Appendix A. Thermal sticking over a sharp barrier: normal versus total energy

A.1 Premises and conventions

The thermal sticking coefficient S is the number of molecules that a surface retains divided by the number that strike it, both counted per unit area and time. It is derived here from four premises. Throughout, k is the Boltzmann constant, and a product written after a slash belongs to the denominator.

(i) The gas is a classical ideal gas of molecules of mass m at temperature T and number density n, so that its pressure is p = nkT. The molecules moving toward the surface follow the Maxwell velocity distribution

f(v) = (m/2πkT)^(3/2) exp(−mv²/2kT),   (A1)

where v is the speed and f is normalised to one over all velocities. Uptake at the surface does not alter this incoming distribution.

(ii) The surface is planar and at rest, and its state, including its adsorbate coverage, is held fixed. The z axis lies along the normal and points from the gas into the surface, so an incident molecule has v_z > 0. Its velocity is taken outside the range of the molecule–surface interaction. It makes the polar angle θ with the z axis, and μ = cos θ runs from 0 at grazing incidence to 1 at normal incidence. With v∥ the magnitude of the velocity component parallel to the surface, the total, normal and parallel translational energies are

E = mv²/2,   E⊥ = mv_z²/2 = Eμ²,   E∥ = mv∥²/2 = E(1 − μ²).   (A2)

(iii) The probability s that an incident molecule sticks is a function of its incident velocity alone. It does not depend on the rotational or vibrational state of the molecule or on the temperature of the surface. The temperature in all that follows is therefore that of the gas.

(iv) The function s is a unit step at a threshold energy E₀ ≥ 0 that is independent of T. Two rules for the step are compared:

normal rule:   s = 1 if E⊥ ≥ E₀, and s = 0 otherwise;   (A3)

total rule:   s = 1 if E ≥ E₀, and s = 0 otherwise.   (A4)

The normal rule describes a classical point mass in a potential that depends on z alone and has a maximum E₀ above its value in the gas, provided that every molecule passing the maximum is retained. Such a potential exerts no force parallel to the surface. Hence E∥ is conserved, and conservation of energy leaves E⊥ as the energy available for the climb. The total rule is the postulate that all of the translational energy is available, whatever the direction of approach.

Energies are reduced by kT according to

u = E/kT,   ξ = E⊥/kT,   η = E∥/kT,   ε = E₀/kT,   (A5)

so that u = ξ + η.

A.2 The incident flux

Consider molecules whose velocities lie in an element d³v with v_z > 0. Those that reach an area dA during a time dt fill an oblique cylinder of base dA and height v_z dt. Their number is n f(v) d³v times the volume v_z dt dA of this cylinder, and their contribution to the flux is

dJ = n v_z f(v) d³v.   (A6)

The distribution (A1) is a product of three normalised Gaussians, one for each Cartesian component. On integrating (A6), each of the two parallel components gives a factor of one, and the normal component leaves

J = n (m/2πkT)^(1/2) ∫₀^∞ v_z exp(−mv_z²/2kT) dv_z.

The remaining integral equals kT/m, so the impingement flux is

J = n (kT/2πm)^(1/2) = p/(2πmkT)^(1/2).   (A7)

The probability that a molecule picked at random from the arrivals has its velocity in d³v is dJ/J. Writing this as g d³v and dividing (A6) by (A7) gives

g = (1/2π) (m/kT)² v_z exp(−mv²/2kT),   v_z > 0.   (A8)

The factor v_z gives each velocity a weight proportional to the rate at which it carries molecules to the surface. The retained flux is Γ = ∫ s dJ, and the definition of the sticking coefficient becomes

S = Γ/J = ∫ s g d³v,   (A9)

with the integral taken over the half-space v_z > 0. For a unit step, S is thus the fraction of the arrivals that meet the threshold condition.

A.3 Two forms of the flux distribution

Each rule is integrated in the coordinates in which its threshold is a limit on a single variable.

For the normal rule, take cylindrical coordinates with azimuth φ, in which d³v = v∥ dv∥ dφ dv_z. Neither g nor s depends on φ, so the azimuthal integral gives 2π and cancels the factor 1/2π in (A8). From (A2) and (A5),

v_z dv_z = (kT/m) dξ,   v∥ dv∥ = (kT/m) dη.

These two factors cancel (m/kT)², and the probability that an arrival lies in dξ dη is

dP = exp(−ξ) exp(−η) dξ dη,   ξ ≥ 0, η ≥ 0.   (A10)

The normal and parallel energies of the arrivals are therefore independent, and each is exponentially distributed with mean kT. The mean translational energy of an arriving molecule is their sum,

⟨E⟩_inc = 2kT.   (A11)

For the total rule, take spherical coordinates, in which d³v = v² dv dμ dφ and v_z = vμ. After the azimuthal integration, (A8) gives

dP = (m/kT)² μ v³ exp(−mv²/2kT) dv dμ.

Since v² = 2kTu/m and v dv = (kT/m) du, one has v³ dv = 2(kT/m)² u du, and so

dP = [u exp(−u) du] [2μ dμ],   u ≥ 0, 0 ≤ μ ≤ 1.   (A12)

Each bracket integrates to one. The total energy and the direction of the arrivals are therefore independent as well: the energy has the density u exp(−u), and the direction obeys the cosine law.

Equations (A10) and (A12) describe the same distribution. The change of variables ξ = uμ², η = u(1 − μ²) has the Jacobian

|∂(ξ,η)/∂(u,μ)| = |μ²(−2uμ) − 2uμ(1 − μ²)| = 2uμ,

which turns exp(−ξ − η) dξ dη into 2uμ exp(−u) du dμ.

A.4 The two sticking coefficients

Under the normal rule the condition for sticking is ξ ≥ ε, with η unrestricted. Inserting (A10) into (A9) gives

S⊥ = ∫_ε^∞ exp(−ξ) dξ × ∫₀^∞ exp(−η) dη.

The second integral is one and the first is exp(−ε). Hence

S⊥ = exp(−E₀/kT).   (A13)

Under the total rule the condition is u ≥ ε, with μ unrestricted. The angular bracket in (A12) then integrates to one. For the energy bracket, define G(w) as the fraction of the arrivals with u ≥ w. Integration by parts gives

G(w) = ∫_w^∞ u exp(−u) du = w exp(−w) + ∫_w^∞ exp(−u) du = (1 + w) exp(−w).   (A14)

The sticking coefficient is G(ε), that is,

S_tot = (1 + E₀/kT) exp(−E₀/kT).   (A15)

Equations (A13) and (A15) hold for every E₀ ≥ 0 and T > 0 under premises (i) to (iv). The mass and the pressure have cancelled from both; they enter the retained flux Γ = JS through J.

The origin of the additional term in (A15) can be read from (A10). Every molecule that passes the normal rule passes the total rule, because E ≥ E⊥. The total rule also admits a molecule with ξ < ε if its parallel energy makes up the deficit, η ≥ ε − ξ, and this has the probability exp[−(ε − ξ)]. Summing over the normal energies below the threshold gives

S_tot − S⊥ = ∫₀^ε exp(−ξ) exp[−(ε − ξ)] dξ = ε exp(−ε).   (A16)

The integrand is constant: every division of the threshold energy between normal and parallel motion carries the same weight. Adding (A13) to (A16) reproduces (A15) by a second route. At equal thresholds the ratio of the two coefficients is

S_tot/S⊥ = 1 + ε.   (A17)

Dividing (A16) by (A15) shows that a fraction ε/(1 + ε) of the molecules retained under the total rule have a normal energy below E₀.

Both coefficients equal one at ε = 0 and tend to zero as ε → ∞. Their derivatives with respect to ε are −exp(−ε) and −ε exp(−ε), so both fall monotonically. For a low barrier, expansion of the exponential gives S⊥ = 1 − ε + O(ε²) and S_tot = 1 − ε²/2 + O(ε³). The linear term is absent from S_tot because the density u exp(−u) of the total energy vanishes at u = 0, whereas the density exp(−ξ) of the normal energy does not.

Since both functions are monotonic, a given value of S between zero and one fixes one threshold under each rule. If ε is the reduced threshold under the normal rule, the reduced threshold ε′ that yields the same S under the total rule obeys (1 + ε′) exp(−ε′) = exp(−ε), or

ε′ − ln(1 + ε′) = ε.   (A18)

It follows that ε′ > ε. A sticking coefficient at a single temperature therefore determines the barrier once the rule has been specified, and cannot by itself decide between the rules.

A.5 Directions of the molecules that stick

By (A12), the arrivals from every direction have the same distribution of total energy. Under the total rule, the sticking probability averaged over energy at fixed direction is therefore G(ε) for all μ. Under the normal rule, the condition uμ² ≥ ε raises the threshold for u to ε/μ², and the corresponding average is

S⊥(μ) = G(ε/μ²) = (1 + ε/μ²) exp(−ε/μ²).   (A19)

At normal incidence this equals S_tot. For ε > 0 it is smaller at every oblique angle, because G is a decreasing function. The difference between (A13) and (A15) thus arises from the oblique arrivals.

The integral of (A19) over the cosine law follows from the identity

d/dμ [μ² exp(−ε/μ²)] = 2μ (1 + ε/μ²) exp(−ε/μ²).   (A20)

The bracket on the left vanishes as μ → 0 and equals exp(−ε) at μ = 1, so integration over all directions recovers (A13).

Let F(θ) be the fraction of the retained molecules that arrived within the angle θ of the normal. For the normal rule, integrate (A20) from μ = cos θ to μ = 1, divide by exp(−ε), and use 1/cos²θ = 1 + tan²θ. For the total rule, integrate 2μ over the same interval. The results are

F⊥(θ) = 1 − cos²θ exp(−ε tan²θ),   F_tot(θ) = sin²θ.   (A21)

The median angle θ_m is defined by F(θ_m) = 1/2. Under the total rule it is π/4 for every threshold. Under the normal rule, put τ = tan²θ_m, so that cos²θ_m = 1/(1 + τ). Taking the logarithm of the median condition gives

ln(1 + τ) + ετ = ln 2.   (A22)

The left side increases from zero without limit, so there is one positive root. Since 0 < ln(1 + τ) < τ, for ε > 0 this root satisfies

(ln 2)/(1 + ε) < τ < (ln 2)/ε.   (A23)

As the barrier grows, the molecules retained under the normal rule come from a cone about the normal whose median angle approaches [(ln 2)/ε]^(1/2).

A.6 Apparent activation energies

With β = 1/kT, define the apparent activation energy of sticking as the local Arrhenius slope

E_app = −d ln S/dβ.   (A24)

Because g is normalised, (A9) can be written as

S = ∫ s v_z exp(−βE) d³v / ∫ v_z exp(−βE) d³v.

By premises (iii) and (iv), s does not depend on β. It is bounded, and both integrands decay exponentially with E, so differentiation under the integral signs is permitted. Applying −d/dβ to the logarithm of the numerator gives the mean energy ⟨E⟩_st of the molecules that stick. The same operation on the denominator gives the mean energy of all arrivals. Hence

E_app = ⟨E⟩_st − ⟨E⟩_inc,   (A25)

which is Tolman's relation for the incident flux.

Under the normal rule, the retained molecules have the density exp[−(ξ − ε)] for ξ ≥ ε, whose mean is ε + 1. Their parallel energy is not selected and keeps its mean kT. Thus ⟨E⟩_st = E₀ + 2kT, and subtraction of (A11) gives

E_app,⊥ = E₀.   (A26)

Under the total rule, a further integration by parts gives

∫_ε^∞ u² exp(−u) du = ε² exp(−ε) + 2G(ε) = (ε² + 2ε + 2) exp(−ε).

Division by G(ε) yields

⟨E⟩_st = kT [ε + 1 + 1/(1 + ε)],   (A27)

and subtraction of (A11) leaves

E_app,tot = E₀ − kT ε/(1 + ε) = E₀²/(E₀ + kT).   (A28)

Direct differentiation of ln S⊥ = −βE₀ and of ln S_tot = ln(1 + βE₀) − βE₀ gives the same two results. A plot of ln S against β is therefore straight under the normal rule. Under the total rule, for E₀ > 0, it is curved, and its apparent activation energy lies below E₀ by less than kT.

The tangent to this plot at a given temperature has the form S = C exp(−βE_app), which defines an apparent prefactor C. Solving for C with (A13), (A15), (A26) and (A28) gives

C⊥ = 1,   C_tot = (1 + ε) exp[−ε/(1 + ε)].   (A29)

The logarithm of C_tot vanishes at ε = 0 and has the derivative ε/(1 + ε)², so C_tot exceeds one for every positive threshold. An apparent prefactor above one is thus compatible with a sticking probability that nowhere exceeds one.

These slopes refer to S. By (A7), J is proportional to β^(1/2) at fixed pressure and to β^(−1/2) at fixed density. The Arrhenius slope of the retained flux Γ = JS is therefore E_app − kT/2 at fixed pressure and E_app + kT/2 at fixed density.

A.7 Thresholds between the two rules

The two rules are the end members of a family in which premise (iv) is replaced by s = 1 if Eμ^γ ≥ E₀, and s = 0 otherwise. The exponent γ = 2 gives the normal rule and γ = 0 the total rule. Take 0 < γ ≤ 2 and ε > 0. The argument that led to (A19) now gives

S_γ = ∫₀¹ 2μ G(ε/μ^γ) dμ.   (A30)

Put q = 2/γ and t = μ^(−γ). Then μ² = t^(−q) and 2μ dμ = −q t^(−q−1) dt, while t runs from infinity to one. In terms of the generalised exponential integral

I(q, ε) = ∫₁^∞ t^(−q) exp(−εt) dt,

equation (A30) becomes S_γ = q I(q + 1, ε) + qε I(q, ε). Integrating the derivative of t^(−q) exp(−εt) from one to infinity gives the recurrence q I(q + 1, ε) = exp(−ε) − ε I(q, ε). Therefore

S_γ = exp(−ε) + (q − 1) ε I(q, ε),   (A31)

which reduces to (A13) at q = 1. With t = 1 + r, the enhancement over the normal rule is

S_γ/S⊥ = 1 + (q − 1) ε ∫₀^∞ (1 + r)^(−q) exp(−εr) dr.   (A32)

For q > 1 this integral can be bounded on both sides. Replacing the first factor of the integrand by one gives the upper bound 1/ε, and replacing the second by one gives the upper bound 1/(q − 1). The inequality 1 + r ≤ exp(r) gives the lower bound 1/(q + ε). Consequently

q(1 + ε)/(q + ε) ≤ S_γ/S⊥ ≤ min(q, 1 + ε).   (A33)

As γ → 0 at fixed ε, both bounds tend to 1 + ε, and (A17) is recovered. As ε → ∞ at fixed γ > 0, both tend to q = 2/γ. Within this family, the enhancement thus saturates with increasing barrier for every positive exponent, whereas under the total rule it grows without limit.

The saturation implied by (A33) is seen in the figure, where the enhancement $S_\gamma/S_\perp$ from (A17) and (A31) is plotted against ε on logarithmic axes for γ = 0, 1/2, 1 and 2. All curves lie close to one for a low barrier, but those for γ = 1 and γ = 1/2 level off toward q = 2 and q = 4, while that of the total rule keeps rising as 1 + ε. The vertical line marks ε = 9.95, the reduced threshold of the example in Section A.8.

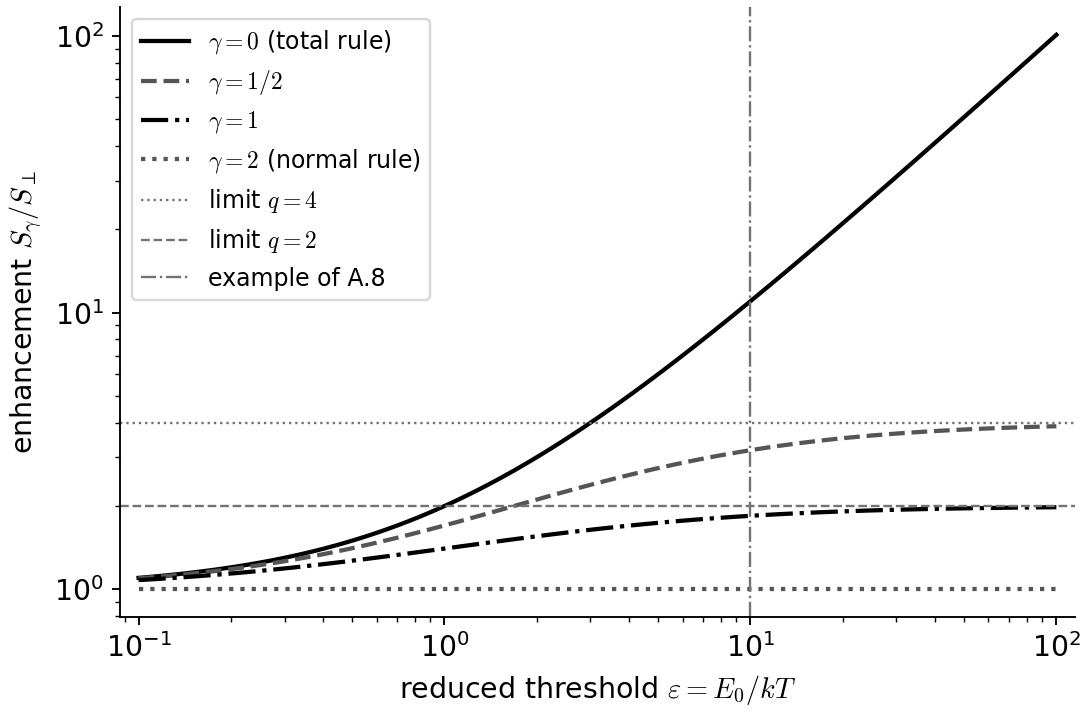

A.8 Numerical illustration: SiH₄ on hydrogen-covered Si(100)

Take SiH₄, of molecular mass 32.12 amu, at a gas temperature of 700 K and a pressure of 1 Pa. Represent hydrogen-covered Si(100) by a planar model surface that obeys premises (i) to (iv), with its hydrogen coverage held fixed, and count the dissociative uptake of one molecule as one sticking event. Assign to this event an assumed threshold E₀ = 0.6 eV, the same under both rules. The sticking results below rest on this assumed value and belong to the model, not to the real surface.

The thermal energy is kT = 60.3 meV, so the reduced threshold is ε = 9.95. By (A7), the impingement flux is J = 1.76 × 10¹⁸ cm⁻² s⁻¹, and by (A11) the arrivals carry a mean translational energy of 0.121 eV.

Under the normal rule, (A13) gives S⊥ = 4.79 × 10⁻⁵, and the retained flux is 8.41 × 10¹³ cm⁻² s⁻¹. The retained molecules have a mean energy of 0.721 eV, and by (A22) half of them arrive within 14.1° of the normal. The apparent activation energy equals the threshold, and the apparent prefactor is one.

Under the total rule, (A15) gives S_tot = 5.24 × 10⁻⁴, and the retained flux is 9.21 × 10¹⁴ cm⁻² s⁻¹. By (A27) the retained molecules have a mean energy of 0.666 eV, and half of them arrive within 45.0° of the normal. Of these retained molecules, 90.9% have too little normal energy to pass the normal rule. Equations (A28) and (A29) give an apparent activation energy of 0.545 eV and an apparent prefactor of 4.41.

For the intermediate exponent γ = 1, (A31) gives S_γ = 8.83 × 10⁻⁵. This is 1.84 times the normal-rule value, between the bounds 1.83 and 2 set by (A33).

At the same threshold, the total rule thus gives 10.9 times the SiH₄ uptake of the normal rule, although the two apparent activation energies differ by 54.8 meV, which is less than kT. To reproduce the normal-rule sticking coefficient at this temperature, the total rule requires by (A18) a threshold of 0.757 eV in place of 0.6 eV.